# Cold first or hot first? Order of stress in two-step defect creation

**Student:** I have two stress blocks for a model SiO$_2$ film. Block A is cold, block B is hot, and the bias is the same in both. You say the damage depends on which comes first. But the film spends the same time at each temperature either way. Why should it care?

**Lecturer:** For one-step damage it wouldn't. If a precursor breaks at rate $k$, the broken fraction after both blocks is $1-e^{-k_A t_A-k_B t_B}$, and swapping A and B leaves that unchanged. Now take two serial steps. A precursor bond first captures a hole, at rate $k_1$. The bond with its hole then ruptures, at rate $k_2$, and the rupture is permanent. We count ruptured bonds as defects.

**Student:** So rupture needs a hole that is already there.

**Lecturer:** Yes, and that puts a direction in time. Let $P_{AB}$ be the fraction of precursors ruptured when A comes first, and $P_{BA}$ the fraction when B comes first. All precursors start without a hole. At early times the claim is

$$P_{AB}-P_{BA}\simeq \Delta\,t_A t_B,\qquad \Delta=k_{1A}k_{2B}-k_{1B}k_{2A}.$$

The difference carries a sign: if $\Delta$ is negative, B first does more damage. For $N_0$ precursors per area, multiply by $N_0$.

**Student:** I'd like to see that derived, and then derived again in a way that doesn't lean on the first.

## First route: counting pairs of event times

**Lecturer:** Suppose for now that a captured hole stays until the bond ruptures. A defect then has two dates: capture at $s$ and rupture at $u$, with $u>s$. Let the test last $t_A+t_B=t_f$. The precursor must stay empty until $s$, and the bond must then survive until $u$, so

$$P=\int_0^{t_f}\!ds\int_s^{t_f}\!du\;k_1(s)\,k_2(u)\,w(s,u),$$

$$w(s,u)=\exp\!\Big[-\int_0^s k_1\,dt-\int_s^u k_2\,dt\Big].$$

**Student:** That $w$ looks like trouble.

**Lecturer:** At early times we can bound it. Define

$$\eta=(k_{1A}+k_{2A})t_A+(k_{1B}+k_{2B})t_B .$$

The exponent in $w$ has a size of at most $\eta$, and $e^{-x}\ge 1-x$, so $1-\eta\le w\le 1$. Early time means $\eta\ll1$. Replace $w$ by 1 and call the result $P^{0}$.

Now put A first and sort the pairs $(s,u)$ by block.

- Both events in A: the region $s<u$ is a triangle of area $t_A^2/2$, which gives $k_{1A}k_{2A}t_A^2/2$.
- Both events in B: likewise $k_{1B}k_{2B}t_B^2/2$.
- Capture in A, rupture in B: each such pair has the right order, so the region is a full rectangle and gives $k_{1A}k_{2B}t_At_B$.
- Capture in B, rupture in A: this would put the rupture before the capture, so it gives nothing.

**Student:** And with B first, the last two swap roles.

**Lecturer:** Right. The two sums are

$$P^{0}_{AB}=\tfrac12k_{1A}k_{2A}t_A^2+\tfrac12k_{1B}k_{2B}t_B^2+k_{1A}k_{2B}t_At_B,$$

$$P^{0}_{BA}=\tfrac12k_{1A}k_{2A}t_A^2+\tfrac12k_{1B}k_{2B}t_B^2+k_{1B}k_{2A}t_At_B.$$

The triangles cancel in the difference, and the rectangles leave

$$P^{0}_{AB}-P^{0}_{BA}=(k_{1A}k_{2B}-k_{1B}k_{2A})\,t_At_B=\Delta\,t_At_B .$$

**Student:** I object. You subtracted two approximate numbers. If they are nearly equal, the terms you dropped could swamp the difference.

**Lecturer:** That is a fair objection, so let's see what this route can promise. Each $P$ lies between $(1-\eta)P^0$ and $P^0$. The error in the difference is therefore at most $\eta$ times the larger of $P^0_{AB}$ and $P^0_{BA}$. Shorten both blocks by a common factor $\varepsilon$. The term $\Delta t_At_B$ shrinks as $\varepsilon^2$, while the error bound shrinks as $\varepsilon^3$. For fixed rates with $\Delta\neq0$, the formula is thus the leading term at short times.

**Student:** And if $\Delta=0$?

**Lecturer:** Then this route says that the order effect is of third order or smaller. It doesn't say that it vanishes.

**Student:** So "the order is irrelevant when $\Delta=0$" is still unproved. And I have another complaint. Captured holes can escape again, and you forbade that.

**Lecturer:** The second route deals with both.

## Second route: propagators that fail to commute

**Lecturer:** Let a captured hole be released at rate $r$, which returns the precursor to its empty state. Write $p_0$ for the fraction of empty precursors and $p_1$ for the fraction holding a hole. With the column vector $p=(p_0,p_1)^T$,

$$\frac{dp}{dt}=Kp,\qquad K=\begin{pmatrix}-k_1&r\\k_1&-(k_2+r)\end{pmatrix}.$$

The ruptured fraction is $P=1-p_0-p_1$. In a block of constant temperature, $p$ is multiplied by $U=e^{Kt}$. The start is $e_0=(1,0)^T$. Matrices act from the right first, so A before B gives $U_BU_Ae_0$.

**Student:** Matrix exponentials with three rates each. That will be ugly.

**Lecturer:** We can avoid writing them out. Let $\lambda$ and $\mu$ be the eigenvalues of $K$. Their sum is $-(k_1+k_2+r)$ and their product is $k_1k_2$. The discriminant is

$$(k_1+k_2+r)^2-4k_1k_2=(k_1-k_2)^2+r^2+2r(k_1+k_2)\ge0,$$

so both eigenvalues are real. With positive $k_1$ and $k_2$, their product is positive and their sum negative, so both are negative. Take $\lambda\ne\mu$ first, and choose numbers $\alpha$ and $g$ such that

$$\alpha+g\lambda=e^{\lambda t},\qquad \alpha+g\mu=e^{\mu t}.$$

Then $\alpha I+gK$ acts on both eigenvectors exactly as $e^{Kt}$ does. The two eigenvectors span the plane, so

$$U=\alpha I+gK,\qquad g=\frac{e^{\lambda t}-e^{\mu t}}{\lambda-\mu}.$$

**Student:** What if the eigenvalues coincide?

**Lecturer:** The discriminant shows that this needs $r=0$ and $k_1=k_2=k$. By continuity the same form holds, with $g=te^{-kt}$.

Now swap the blocks. The identity matrix commutes with everything, so the $\alpha$ terms drop out:

$$U_BU_A-U_AU_B=g_Ag_B\,(K_BK_A-K_AK_B).$$

**Student:** So the whole order effect sits in the commutator of the two rate matrices.

**Lecturer:** And we need just one combination of its entries. Since $P=1-(1,1)\,p$,

$$P_{AB}-P_{BA}=-g_Ag_B\,(1,1)\,(K_BK_A-K_AK_B)\,e_0 .$$

Work from both ends. The column sums of $K_B$ give $(1,1)K_B=(0,-k_{2B})$, because rupture is the sole loss from the pair of states. The first column of $K_A$ gives $K_Ae_0=k_{1A}(-1,1)^T$. Hence

$$(1,1)K_BK_Ae_0=-k_{1A}k_{2B},\qquad (1,1)K_AK_Be_0=-k_{1B}k_{2A}.$$

Put these in:

$$\boxed{P_{AB}-P_{BA}=(k_{1A}k_{2B}-k_{1B}k_{2A})\,g_Ag_B}$$

**Student:** The release rate has gone from the bracket!

**Lecturer:** It survives inside $g_A$ and $g_B$. It can change the size of the effect but not its sign, and no early-time approximation has been made.

**Student:** You still owe me $t_At_B$.

**Lecturer:** By the mean value theorem, $g=te^{\xi t}$ with $\xi$ between the eigenvalues, or equal to them if they coincide. Both eigenvalues are negative and sum to $-S$, where $S=k_1+k_2+r$, so $-S<\xi<0$. Therefore

$$t\,e^{-St}<g<t,\qquad e^{-(S_At_A+S_Bt_B)}<\frac{g_Ag_B}{t_At_B}<1 .$$

When $S_At_A+S_Bt_B\ll1$, the ratio tends to 1 and the early-time formula returns, with hole release allowed. This also settles your first objection. The correction multiplies $\Delta$, so it shrinks along with $\Delta$ and cannot swamp it.

## When the order drops out

**Student:** Then let me test the "only if". Could the order be irrelevant for some other reason, say a lucky choice of times?

**Lecturer:** Not in this model. For positive times, $g_A$ and $g_B$ are positive. The difference vanishes if and only if $\Delta=0$, which for positive rates means

$$\frac{k_{1A}}{k_{2A}}=\frac{k_{1B}}{k_{2B}} .$$

This holds for blocks of any length.

**Student:** So with equal ratios the film ends in the same state either way.

**Lecturer:** Careful: it ends with the same number of ruptured bonds. The trapped holes are another matter. The top entry of the commutator acting on $e_0$ gives

$$p_{0,AB}-p_{0,BA}=(k_{1A}r_B-k_{1B}r_A)\,g_Ag_B .$$

If $\Delta=0$, the sum $p_0+p_1$ doesn't depend on the order, so $p_1$ differs by the opposite amount. Unless $r/k_1$ is also the same in both blocks, the trapped charge remembers the order even though the defect count does not.

## Low temperature, then high

**Student:** Back to my film. My instinct says hot first is worse. Heat speeds up capture, so I'd load the film with holes early.

**Lecturer:** Let's test that instinct. Take $k_i=\nu_i e^{-E_i/k_BT}$ with prefactors independent of temperature. Then

$$\frac{k_{1A}/k_{2A}}{k_{1B}/k_{2B}}=\exp\!\left[\frac{E_2-E_1}{k_B}\left(\frac1{T_A}-\frac1{T_B}\right)\right].$$

For $T_A<T_B$ this exceeds 1 exactly when $E_2>E_1$, and then $\Delta>0$. Cold first does more damage whenever rupture has the higher activation energy.

**Student:** Even if hot capture is faster?

**Lecturer:** Even then. What counts is which step gains more from the heat. Holes caught in the hot block and carried into the cold one meet a slow rupture step. Holes caught in the cold block are carried into the hot one, where rupture is fast.

Let's put numbers on a model film. Assume $\nu_1=$ 0.1 s$^{-1}$ and $E_1=$ 0.2 eV for capture, and $\nu_2=$ 10¹² s$^{-1}$ and $E_2=$ 1.2 eV for rupture. Assume also the release rates in the table and a precursor density of 10¹² cm$^{-2}$.

| | Block A, cold | Block B, hot |
|---|---|---|
| Temperature (K) | 300 | 400 |
| Duration (s) | 1000 | 100 |
| Capture rate $k_1$ (s$^{-1}$) | 4.37 × 10⁻⁵ | 3.02 × 10⁻⁴ |
| Rupture rate $k_2$ (s$^{-1}$) | 6.93 × 10⁻⁹ | 7.60 × 10⁻⁴ |
| Assumed release rate $r$ (s$^{-1}$) | 10⁻⁵ | 10⁻⁴ |

**Student:** Capture is faster in the hot block, as I said.

**Lecturer:** It is. But the ratio $k_1/k_2$ is larger in the cold block by a factor of 1.58 × 10⁴. Solving the full rate equations gives these ruptured densities:

- cold, then hot: 4.15 × 10⁹ cm$^{-2}$
- hot, then cold: 1.10 × 10⁹ cm$^{-2}$

The difference is 3.05 × 10⁹ cm$^{-2}$. The early-time formula gives $N_0\Delta t_At_B=$ 3.32 × 10⁹ cm$^{-2}$.

**Student:** Those two aren't the same.

**Lecturer:** The ratio $g_Ag_B/(t_At_B)$ accounts for the gap. Here it is 0.919, above its lower bound of 0.844. The early-time formula overstates the size of the order effect, as $g<t$ requires.

The early-time formula is compared here with the full result as the hot block's duration $t_B$ varies, with the cold block kept at 1000 s and all rates as in the table. The two nearly coincide for short hot blocks. For long ones the early-time formula keeps rising, while the full order effect passes through a maximum and then falls.

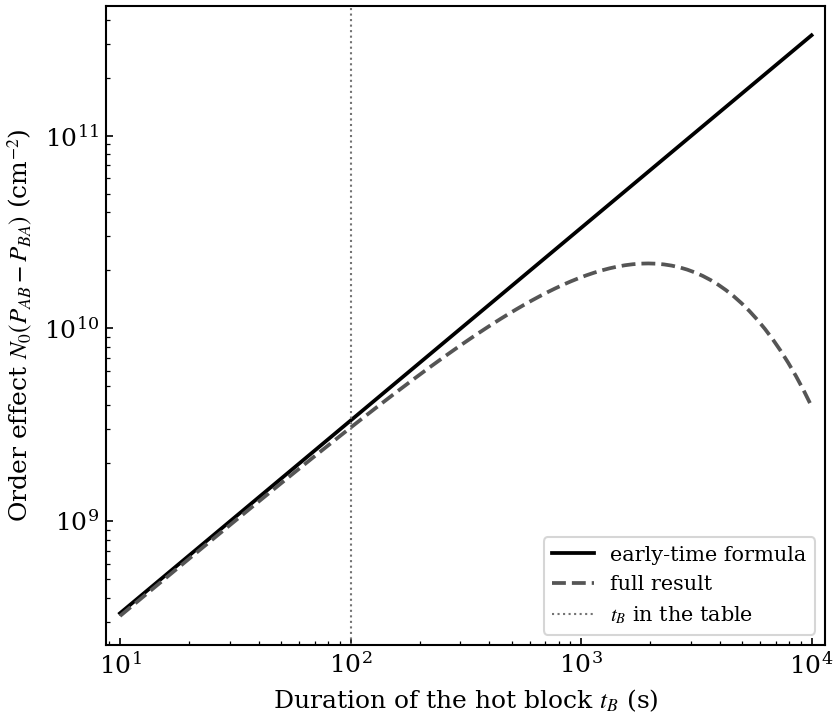

**Student:** And if I had a film with $E_1=E_2$?

**Lecturer:** Then $k_1/k_2=\nu_1/\nu_2$ at both temperatures, and the defect count would not depend on the order, whatever the two prefactors.

## What each route assumes

**Student:** If both routes give the same formula, why keep two?

**Lecturer:** Because they rest on different premises. First, the shared ones:

- All precursors have the same rates, act independently and start without a hole.
- The rates depend on the present stress, not on earlier stress or on the number of defects.
- Rupture is permanent.

**The first route** adds two premises: captured holes are not released, and $\eta\ll1$. It yields the leading term at short times. In return, it doesn't need constant rates within a block.

**Student:** So I could include the heating ramp?

**Lecturer:** Yes, if each block keeps its own internal schedule when you move it. The cross terms then contain integrals over the blocks. With $\kappa_{iA}=\int_A k_i\,dt$ and $\kappa_{iB}=\int_B k_i\,dt$,

$$P^0_{AB}-P^0_{BA}=\kappa_{1A}\kappa_{2B}-\kappa_{1B}\kappa_{2A}.$$

For constant rates, $\kappa_{iA}=k_{iA}t_A$ and $\kappa_{iB}=k_{iB}t_B$, and we are back at $\Delta t_At_B$.

**The second route** requires constant rates within each block and an instantaneous switch between them. It allows hole release and blocks of any length. The early-time formula then follows from the further premise $S_At_A+S_Bt_B\ll1$.

**Student:** So for a short test with ramps and no release I count pairs, and for a long test with flat blocks I use the commutator.

**Lecturer:** And in a short test with flat blocks and no release, both apply. They must then agree on $\Delta t_At_B$, and they do.